# Estimating the electrons' share in their own confining field

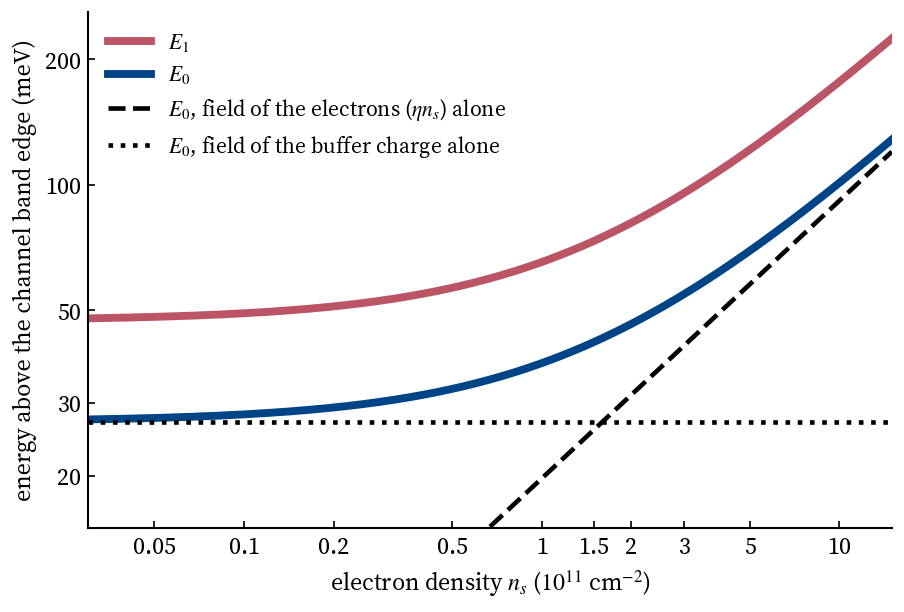

In a transistor of the AlGaAs/GaAs type, electrons are held against an interface by an electric field. Two charges supply it: fixed charge in the buffer, of density $N_b$, and the electrons themselves, of density $n_s$. The model behind these curves treats the well as a triangle with an infinitely high wall and uses one constant field, proportional to $\eta n_s + N_b$. Neither $\eta$ nor $N_b$ is marked on the axes, but two readings give both.

**Reading 1: the height of the dotted line.** It lies at $27 \pm 0.5$ meV. This is the lowest level $E_0$ when only the buffer charge acts. For a triangular well,

$$E_0 = 2.338\left(\frac{\hbar^2F^2}{2m}\right)^{1/3},$$

where $F$ is the force on the electron. With the mass $m = 0.0658\,m_0$ ($m_0$ is the free-electron mass), $\hbar^2/2m = 0.579$ eV nm², so

$$F=\sqrt{\frac{(0.027/2.338)^3}{0.579}} = 1.63\times10^{-3}\ \text{eV/nm}.$$

By Gauss's law, at a relative permittivity of 13.3, each $10^{11}$ cm⁻² of charge contributes $1.36\times10^{-3}$ eV/nm. Hence $N_b = 1.20\times10^{11}$ cm⁻². Since $F\propto E_0^{3/2}$, the 2% reading error grows to 3%.

**Reading 2: the crossing of the dashed and dotted lines.** It lies at $n_s = (1.6 \pm 0.1)\times10^{11}$ cm⁻². Equal levels mean equal fields, so here $\eta n_s = N_b$:

$$\eta = \frac{1.20}{1.6} = 0.75.$$

The errors of 3% and 6% are independent and combine to 7%:

$$\boxed{\eta = 0.75 \pm 0.05}$$

**A check on the blue curve.** At the crossing density the two contributions are equal, so the total field is twice that of the buffer alone. Because $E_0\propto F^{2/3}$, the full level must stand $2^{2/3} = 1.59$ times as high as the dotted line, at about 43 meV. Find that height on the blue curve and go down to the density axis: you have a second value for reading 2, obtained without the dashed line.

**What the number means.** Right at the interface, the whole electron gas lies on one side, and its full charge contributes to the field: $\eta = 1$. Deeper in, part of the gas has been passed and less of it counts. Averaged over all the electrons, the share is exactly one half, whatever the shape of their distribution. The estimate excludes both values: this model uses a compromise, midway between the field at the wall and the field an average electron feels.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
